# How small a transition energy can a time grid handle?

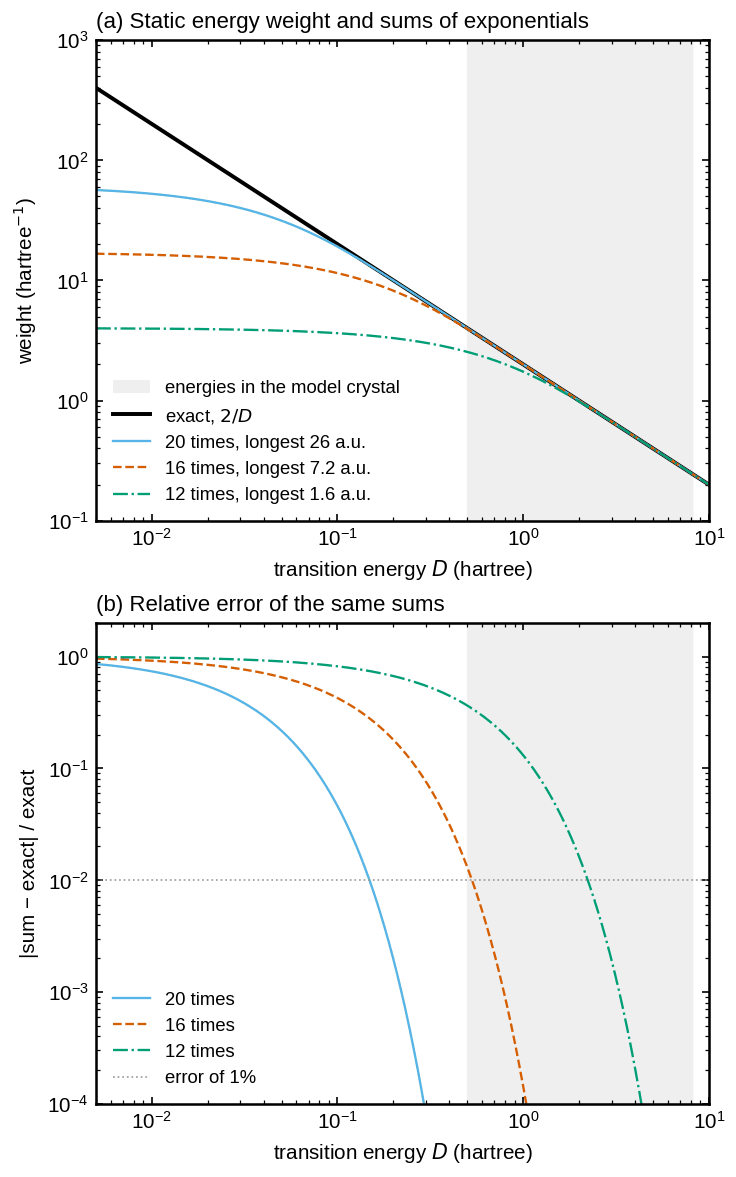

In the static response of independent electrons, each transition of energy $D$ carries the weight $2/D$. This weight ties the occupied and the empty state together. An exponential $e^{-Dt}$ splits into one factor for each, so it pays to write

$$\frac{2}{D}=2\int_0^\infty e^{-Dt}\,dt\approx\sum_j w_j e^{-Dt_j},$$

with fixed imaginary times $t_j$ and weights $w_j$. The three sums in the figure share their shortest times and differ in where they stop.

Stopping the integral at a time $T$ loses the tail $(2/D)\,e^{-DT}$, a relative error of $e^{-DT}$. The range of validity should therefore depend on the product of energy and longest time. Panel (b) confirms this. The 20-time curve meets the 1% line near $D=0.15$ hartree, and $0.15\times26\approx3.9$. The 12-time curve meets it near 2.2 hartree, and $2.2\times1.6\approx3.5$. Setting $e^{-DT}=0.01$ gives $DT=4.6$. The products are smaller because the last weight stands for an interval that reaches somewhat beyond the last time, $t_{\max}$.

For these grids, then, the sum is good to 1% for

$$D\gtrsim\frac{4}{t_{\max}},$$

up to the right edge of the plot at 10 hartree.

The exponential also sets the price of accuracy: doubling $D$ squares the error. Follow any curve from the dotted line down to the bottom of the panel, and its energy roughly doubles.

The shaded band holds the transition energies of a one-dimensional model crystal with a gap. For 16 times the rule puts the limit close to the band's left edge; the dashed curve shows on which side it falls, and so whether this grid serves every transition to 1%.

In a metal, transition energies reach down towards zero. There $2/D$ diverges, while each sum levels off in panel (a), so no fixed grid covers the whole range.